NOISE TOLERANCE OF TWO-WAVELENGTH FRINGE-ORDER RECOVERY

Result

A step height h is measured by interference at two wavelengths λ1 < λ2. The synthetic wavelength is Λ = λ1λ2/(λ2 − λ1). Let each phase error have magnitude at most ε. If

ε < ε*, ε* = πλ1/(2Λ − λ1) = π(λ2 − λ1)/(λ1 + λ2),

then the fringe order at λ1 is recovered correctly for every height in

h0 + g ≤ h < h0 + Λ/2 − g, g = Λε/(2π).

Here h0 is the chosen lower end of a height window of length Λ/2. The window loses a guard strip of width g at each end, because noise can carry the synthetic phase across its fold.

1. Premises and conventions

P1. Light falls at normal incidence and is measured in reflection. λ1 and λ2 are the wavelengths in the medium above the surface.

P2. h is the height of the upper level over the lower level. The round-trip path changes by 2h between them. The sign of the phase is chosen so that it grows with h.

P3. Both levels have the same reflection phase at each wavelength. It cancels in the phase difference between the levels, which without noise is 4πh/λi for i = 1, 2.

P4. The instrument gives this difference modulo 2π, with an error ei:

ψi = 4πh/λi + ei − 2πmi, 0 ≤ ψi < 2π, |ei| ≤ ε. (1)

The integer mi is the fringe order. Phases are in radians.

P5. ⌊x⌋ is the largest integer not above x. Rounding means ⌊x + 1/2⌋.

Equation (1) ties the order to the noisy phase. If noise pushes ψ1 across a multiple of 2π, m1 changes by one and ψ1 by 2π, and the height built from both stays continuous. Solving (1) for the height gives

(λ1/2)(m1 + ψ1/2π) = h + λ1e1/(4π). (2)

With the correct order, the height error is therefore λ1e1/(4π). An order wrong by k adds kλ1/2.

2. Synthetic phase and coarse height

Subtract the two equations (1):

ψ1 − ψ2 = 4πh(1/λ1 − 1/λ2) + e1 − e2 − 2π(m1 − m2).

Since 1/λ1 − 1/λ2 = (λ2 − λ1)/(λ1λ2) = 1/Λ,

ψ1 − ψ2 = 4πh/Λ + e1 − e2 − 2π(m1 − m2). (3)

The last term is a multiple of 2π. Add to ψ1 − ψ2 the multiple of 2π that brings it into

4πh0/Λ ≤ Φ < 4πh0/Λ + 2π. (4)

The result Φ is the folded synthetic phase. It defines the coarse height

H = ΛΦ/(4π), h0 ≤ H < h0 + Λ/2. (5)

3. Where the fold is safe

By (3), Φ differs from 4πh/Λ + e1 − e2 by a multiple of 2π. The two are equal if the latter number lies in the interval (4). Since |e1 − e2| ≤ 2ε, this is guaranteed when

4πh/Λ − 2ε ≥ 4πh0/Λ and 4πh/Λ + 2ε < 4πh0/Λ + 2π.

Multiply by Λ/(4π):

h0 + g ≤ h < h0 + Λ/2 − g, g = Λε/(2π). (6)

This interval is non-empty when 2g < Λ/2, that is, when ε < π/2. Within it

H = h + Λ(e1 − e2)/(4π). (7)

4. Order estimate

If both phases were free of error, (2) would give m1 as 2H/λ1 − ψ1/2π. With noise this number is generally no integer, so it is rounded:

u = 2H/λ1 − ψ1/2π, M = ⌊u + 1/2⌋. (8)

Insert (7) for H and (1) for ψ1:

u = 2h/λ1 + Λ(e1 − e2)/(2πλ1) − 2h/λ1 − e1/2π + m1.

The height cancels:

u = m1 + δ, δ = (1/2π)[(Λ/λ1 − 1)e1 − (Λ/λ1)e2]. (9)

The coefficients follow from the definition of Λ:

Λ/λ1 = λ2/(λ2 − λ1),
Λ/λ1 − 1 = λ1/(λ2 − λ1) = Λ/λ2.

Hence

δ = (λ1e1 − λ2e2)/[2π(λ2 − λ1)]. (10)

The error e1 enters twice, through the coarse height and through the fine phase. The two contributions have opposite signs, which is why the coefficient of e1 is smaller than that of e2.

5. Worst case

Both coefficients in (10) have fixed signs. Over |e1| ≤ ε and |e2| ≤ ε, |δ| is therefore largest at e1 = ε, e2 = −ε, or with both signs reversed:

max |δ| = (ε/2π)(λ1 + λ2)/(λ2 − λ1). (11)

Rounding returns m1 if |δ| < 1/2. By (11) this is guaranteed if

ε < ε* = π(λ2 − λ1)/(λ1 + λ2). (12)

To write the bound with Λ, use

2Λ − λ1 = λ1[2λ2 − (λ2 − λ1)]/(λ2 − λ1) = λ1(λ1 + λ2)/(λ2 − λ1),

so that πλ1/(2Λ − λ1) = ε*. Together with (6) this proves the stated result.

6. The guard strips cannot be dropped from this rule

Take 0 < ε < ε* and a height in the lower strip, h0 ≤ h < h0 + g. Let e1 = −ε and e2 = +ε. Then 4πh/Λ − 2ε lies below the interval (4). Since ε < π, adding 2π once brings it inside. The coarse height rises by Λ/2 against (7), and u rises by Λ/λ1:

u = m1 + δ + Λ/λ1.

Here δ > −1/2 by (12), and Λ/λ1 = λ2/(λ2 − λ1) > 1. So u > m1 + 1/2 and M ≥ m1 + 1. The order is wrong.

In the upper strip, h0 + Λ/2 − g ≤ h < h0 + Λ/2, take e1 = +ε and e2 = −ε. The fold now subtracts 2π, and

u = m1 + δ − Λ/λ1 < m1 + 1/2 − 1 = m1 − 1/2.

So M ≤ m1 − 1, and the order is wrong again.

For every ε < ε* the guard width stays below

g* = Λε*/(2π) = λ1λ2/[2(λ1 + λ2)]. (13)

If λ2 < 3λ1, then ε* < π/2, and heights with h0 + g* ≤ h < h0 + Λ/2 − g* are safe for all ε < ε*.

7. A limit for every rule based on (ψ1, ψ2) when the range contains two heights D apart

Consider two heights h and h + D with

D = λ1λ2/(λ1 + λ2). (14)

Their noise-free phases differ by

4πD/λ1 = 4πλ2/(λ1 + λ2) = 2π + 2ε*,
4πD/λ2 = 4πλ1/(λ1 + λ2) = 2π − 2ε*.

Give the lower height the errors (e1, e2) = (+ε*, −ε*) and the upper height the errors (−ε*, +ε*). The noisy phases before folding are then

at λ1: 4πh/λ1 + ε* and 4πh/λ1 + ε* + 2π,
at λ2: 4πh/λ2 − ε* and 4πh/λ2 − ε* + 2π.

After folding, both heights give the same pair (ψ1, ψ2), while their orders m1 differ by one. A rule that computes the order from this pair returns one value and fails for one of the two heights. Thus, if errors of magnitude ε* are allowed and the height range contains two heights a distance D apart, no such rule is correct for every height and every allowed error.

8. Consequences

Order at λ2. Define u2 = 2H/λ2 − ψ2/2π. Then

u − u2 = 2H/Λ − (ψ1 − ψ2)/2π = [Φ − (ψ1 − ψ2)]/2π.

Under (6), equation (3) makes the right side equal to m1 − m2. Therefore u2 = m2 + δ with the same δ. The bound (12) secures both orders together.

Single-level readings. Each ei is the error at the upper level minus the error at the lower level. If each single-level phase has an error of magnitude at most η, then ε = 2η, and the condition becomes η < ε*/2.

Range against tolerance. The window length times the threshold is

(Λ/2)ε* = πλ1λ2/[2(λ1 + λ2)]. (15)

At fixed λ1, let λ2 approach λ1 from above. The right side tends to πλ1/4, while Λ grows without bound. The tolerance then falls in inverse proportion to the window length.

9. Illustration: a one-micrometre copper step

Both levels are copper and are taken to have equal reflection phases, as P3 requires. The wavelengths in the medium above are λ1 = 532 nm and λ2 = 633 nm. The true height is h = 1000 nm, and the window starts at h0 = 0.

Synthetic wavelength: Λ = 3334 nm.
Window length: Λ/2 = 1667 nm.
Threshold: ε* = 0.272 rad for the phase difference between the levels.
Threshold for a single-level phase: ε*/2 = 0.136 rad.
Heights safe for all ε < ε*: from 144.5 nm to 1523 nm.

The step lies inside this safe interval. Two assumed error pairs of the worst-case sign pattern, one below and one above the threshold, show the rule at work.

Case A, below the threshold: assumed e1 = +0.2 rad, e2 = −0.2 rad.
- Measured phases: ψ1 = 4.971 rad, ψ2 = 0.8025 rad.
- Folded synthetic phase: Φ = 4.169 rad.
- Coarse height: H = 1106 nm.
- Order estimate: u = 3.367, which rounds to M = 3, the correct order.
- Recovered height: 1008.5 nm. Its error is λ1e1/(4π) = 8.47 nm.

Case B, above the threshold: assumed e1 = +0.3 rad, e2 = −0.3 rad.
- Measured phases: ψ1 = 5.071 rad, ψ2 = 0.7025 rad.
- Folded synthetic phase: Φ = 4.369 rad.
- Coarse height: H = 1159 nm.
- Order estimate: u = 3.551, which rounds to M = 4, while the correct order is still 3.
- Recovered height: 1278.7 nm. Its error is λ1/2 + λ1e1/(4π) = 278.7 nm.

In both cases the synthetic phase is folded correctly. The failure in case B comes from rounding: |δ| has passed 1/2, and the height is wrong by one full fringe spacing λ1/2 in addition to the fine-phase error.

Correct recovery is guaranteed between the two sloping lines and to the left of the vertical line at ε* = 0.272 rad; case A lies inside this region, while case B lies between the sloping lines but beyond the threshold. The sloping lines are the fold limits g and Λ/2 − g, plotted against the error bound ε for λ1 = 532 nm, λ2 = 633 nm and h0 = 0. Each case is placed at its true height and at the magnitude of its assumed errors.

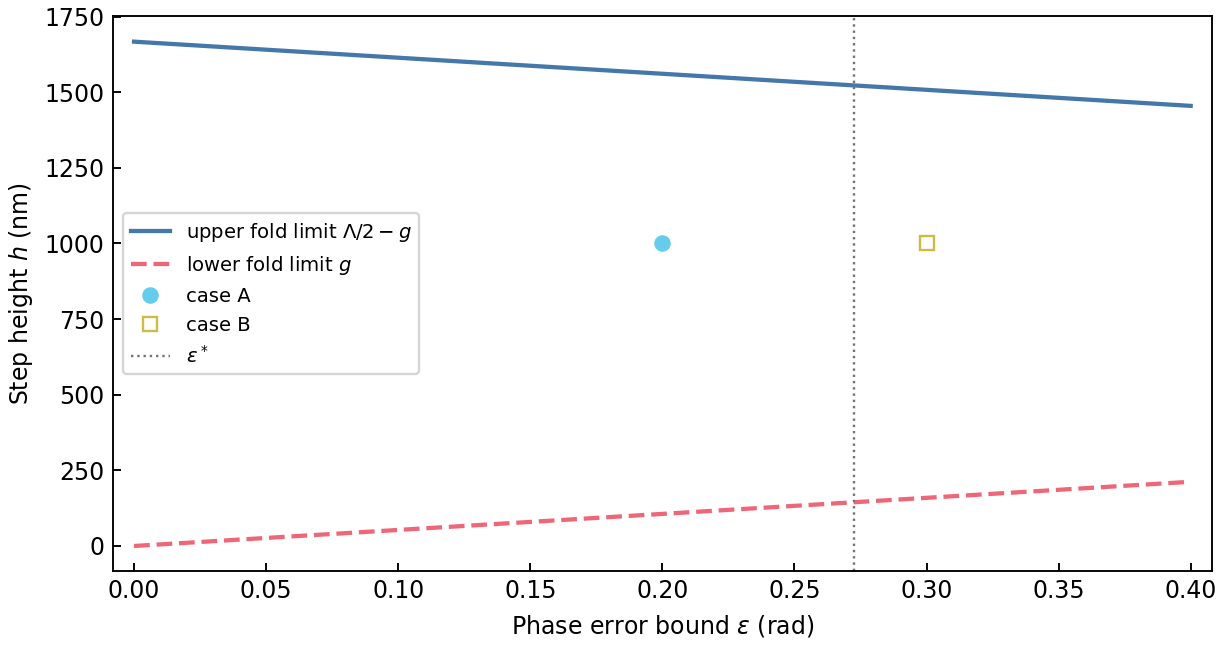

